Dear Clara,

Take gallium-doped silicon with a trace of interstitial iron. At low temperature the positive iron sits in pairs with the negative gallium, and at high temperature it is free. Let T½ be the temperature at which half the iron is paired in equilibrium. Which way does T½ move, and how far, under each of these changes?

(a) The gallium density rises tenfold.
(b) The iron density rises tenfold, and then to half the gallium density.
(c) The iron in a pair sits one tenth farther from the gallium.
(d) Stress along [111] makes three of the four pair sites less favourable than the fourth.
(e) After change (c), the gallium density is adjusted to bring T½ back. By what factor?

Each change starts from the same reference sample, except (e), which continues from (c). I first set out the model and its result, then answer each question by reasoning and afterwards by calculation.

THE MODEL

The reference sample has a gallium density N_A = 10¹⁶ cm⁻³ and a total iron density N_M = 10¹² cm⁻³. All gallium carries charge −e and all interstitial iron +e, paired or not. The iron neither precipitates nor leaves the crystal, and it has time to reach equilibrium between pairs and free sites.

The density of interstitial sites is an assumed N_s = 5 × 10²² cm⁻³. Each gallium atom has an assumed Z = 4 equivalent neighbouring sites where iron forms a pair, and it binds at most one iron atom. Iron on any other site counts as free, with no interaction energy. The vibrational and electronic partition functions of iron are taken as equal in both places.

For the binding energy E_b > 0, the energy needed to separate a pair, I use two point charges at an assumed distance d = 0.235 nm in a uniform dielectric:

E_b = e²/(4π ε₀ ε d).

The compiled static dielectric constant of silicon at 300 K is ε = 11.7 (Ioffe Institute). I assume that it applies at this distance and does not change with temperature, and I leave out screening by free carriers. This gives E_b = 0.524 eV. The temperatures below therefore belong to this model of Fe-Ga pairs.

THE RESULT

Let λ be the statistical weight of a free site holding an iron atom, relative to the same site empty. For λ ≪ 1 and Z N_A ≪ N_s, the density of free iron is

N_f = N_s λ.

A gallium atom without iron has weight 1. With iron it has Z possible arrangements, each of weight λ exp(E_b/kT). If N_p is the density of pairs, then

N_p/(N_A − N_p) = Z λ exp(E_b/kT).

Eliminating λ gives the ratio of paired to free iron:

N_p/N_f = Z (N_A − N_p) exp(E_b/kT)/N_s.     (1)

At T½ the left side is 1 and N_p = N_M/2. Hence

T½ = E_b / {k ln[N_s/(Z (N_A − N_M/2))]}.     (2)

For dilute iron, N_M ≪ N_A, this becomes

T½ = E_b/(k L), with L = ln[N_s/(Z N_A)].     (3)

The denominator has a direct meaning. Per unit volume, an iron atom can choose among N_s free sites but Z N_A pair sites. Dissociation therefore raises its configurational entropy by k L, and T½ is the temperature at which T times this entropy gain equals the energy cost E_b.

In the reference sample L = 14.0 and T½ = 433 K.

Two rules for small changes follow from (3). A fractional change in E_b produces the same fractional change in T½. A fractional change in N_A or Z produces a fractional change smaller by the factor L, because

dT½/d ln N_A = T½/L = k T½²/E_b.     (4)

Here this slope is 30.8 K per unit of ln N_A.

(a) TEN TIMES MORE GALLIUM

Reasoning. More gallium means more pair sites, so an iron atom gains less entropy by leaving one. A higher temperature is needed to pay for the same binding energy, and T½ rises. The slope (4), multiplied by ln 10, gives a first estimate of 71.0 K. The true rise must be larger: as N_A grows, L shrinks, and the slope T½/L itself increases along the way.

Calculation. L is replaced by L − ln 10, so

T½(new) = E_b/[k (L − ln 10)] = 518 K,

a rise of 84.9 K.

The same change can be read at fixed temperature. At the old T½ the ratio of paired to free iron was 1. By (1), with dilute iron, it is proportional to N_A and becomes 10. The paired fraction therefore goes from 1/2 to 10/11 if you hold the sample at the old T½ and compare the two dopings.

(b) MORE IRON

Reasoning. It is tempting to expect more pairs and hence a higher T½. The number of pairs does rise, but T½ concerns the fraction of iron that is paired. While iron is dilute, each iron atom finds practically the same supply of empty gallium, and N_M drops out of (3). When iron is no longer dilute, the pairs use up gallium. The remaining iron has fewer partners, so T½ falls.

If the iron density is half the gallium density, then at half pairing one quarter of the gallium is occupied. The effect on T½ is that of removing one quarter of the gallium from a sample with dilute iron. The slope (4) gives a first estimate of 8.87 K for the fall.

Calculation. For the tenfold increase, (2) gives a fall of 0.014 K. For N_M = N_A/2, the density of empty gallium at half pairing is 3N_A/4, and

T½(new) = E_b/[k (L + ln(4/3))] = 424 K,

which is 8.69 K below the dilute value. The charge states are held fixed here, as the model states.

(c) A LONGER PAIR

Reasoning. At a larger distance the two charges attract each other less, so E_b and T½ both fall. The entropy gain k L stays the same, since neither the number of sites nor the number of gallium atoms has changed. With E_b proportional to 1/d, T½ is also proportional to 1/d. One tenth more distance leaves 10/11 of the binding energy, and the temperature must fall by one eleventh.

Calculation.

T½(new) = (10/11) T½ = 394 K,

a fall of 39.4 K.

Compare this with (a). A change of one tenth in distance moves T½ by 0.463 times as much as a tenfold change in gallium density. The distance acts on the numerator of (3) directly, while the density acts through a logarithm.

(d) STRESS ALONG [111]

Reasoning. Of the four pair sites, one lies on the stress axis through the gallium atom, and the other three are related by rotation about that axis. Suppose the stress leaves the binding energy of the first site at E_b and lowers that of the other three to E_b − Δ, with an assumed Δ = 50 meV. Free sites are left unchanged.

Pairing has become less favourable, so T½ falls. The result also bounds the fall. If Δ were zero, all four sites would count and Z would be 4. If Δ were so large that the three sites were never occupied, Z would be 1. The new T½ must lie between the values that (3) gives for these two cases, 433 K and 394 K.

Calculation. In (1) the factor Z exp(E_b/kT) is a sum over the pair sites. With unequal sites it becomes

exp(E_b/kT) + 3 exp[(E_b − Δ)/kT] = Z_eff exp(E_b/kT),

where

Z_eff = 1 + 3 exp(−Δ/kT).

The condition for half pairing with dilute iron is then

E_b/(kT½) + ln[1 + 3 exp(−Δ/(kT½))] = ln(N_s/N_A).

T½ now stands on both sides of the balance, so the equation is solved numerically. Because Δ < E_b, the summed weight of the pair sites decreases steadily with temperature, and there is one solution:

T½(new) = 408 K, with Z_eff = 1.72.

The fall is 24.5 K, and the value lies between the two bounds.

(e) RESTORING T½ WITH GALLIUM

Reasoning. The longer pair in (c) lowered T½, and (a) showed that more gallium raises it. The gallium density must therefore go up. Because a density acts through the logarithm, a loss of one eleventh in binding energy calls for a much larger fractional change in gallium.

Calculation. To keep the ratio E_b/L at its old value, L must shrink by the same factor as E_b:

L(new) = (10/11) L.

Since L = ln[N_s/(Z N_A)], the reduction by L/11 requires

N_A(new)/N_A = exp(L/11) = 3.58.

The gallium density goes from 10¹⁶ cm⁻³ to 3.58 × 10¹⁶ cm⁻³. With that doping the longer pair again has T½ = 433 K.

The restored sample is the same as the reference at this one temperature, but its pairing curve is less steep. For dilute iron, (1) gives

d ln(N_p/N_f)/dT = −E_b/(kT²),

and at the common T½ the smaller binding energy makes this slope smaller by the factor 10/11. A measurement of the paired fraction on both sides of T½ can therefore tell the two samples apart within the model, although their half-dissociation temperatures agree.

The curves for the reference sample and the restored sample cross where half the iron is paired, at 433 K, and the reference curve is the steeper of the two. Plotted is the ratio N_p/N_f from (1) for dilute iron, with N_s, Z and ε held fixed. With the longer pair and the gallium density left at 10¹⁶ cm⁻³, the ratio already falls to 1 at 394 K.

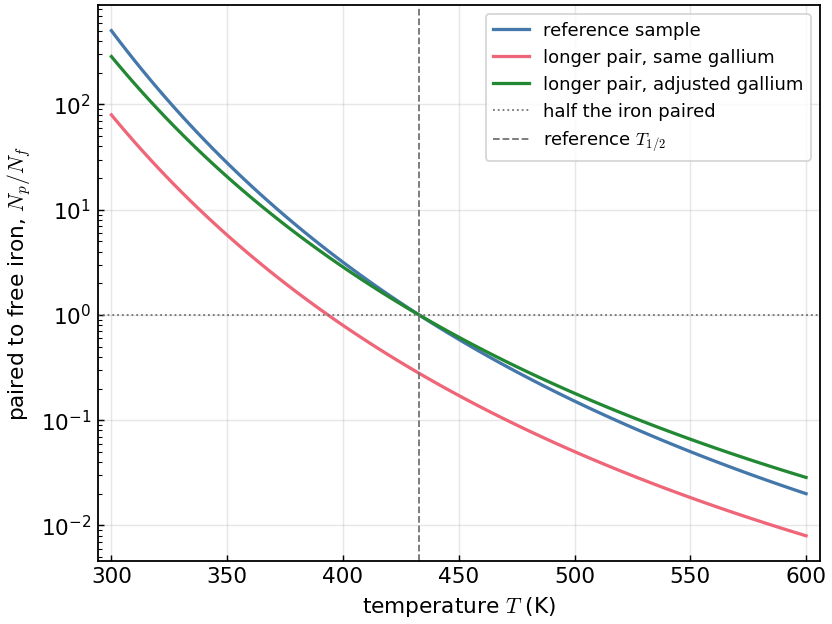

Yours,
Henrik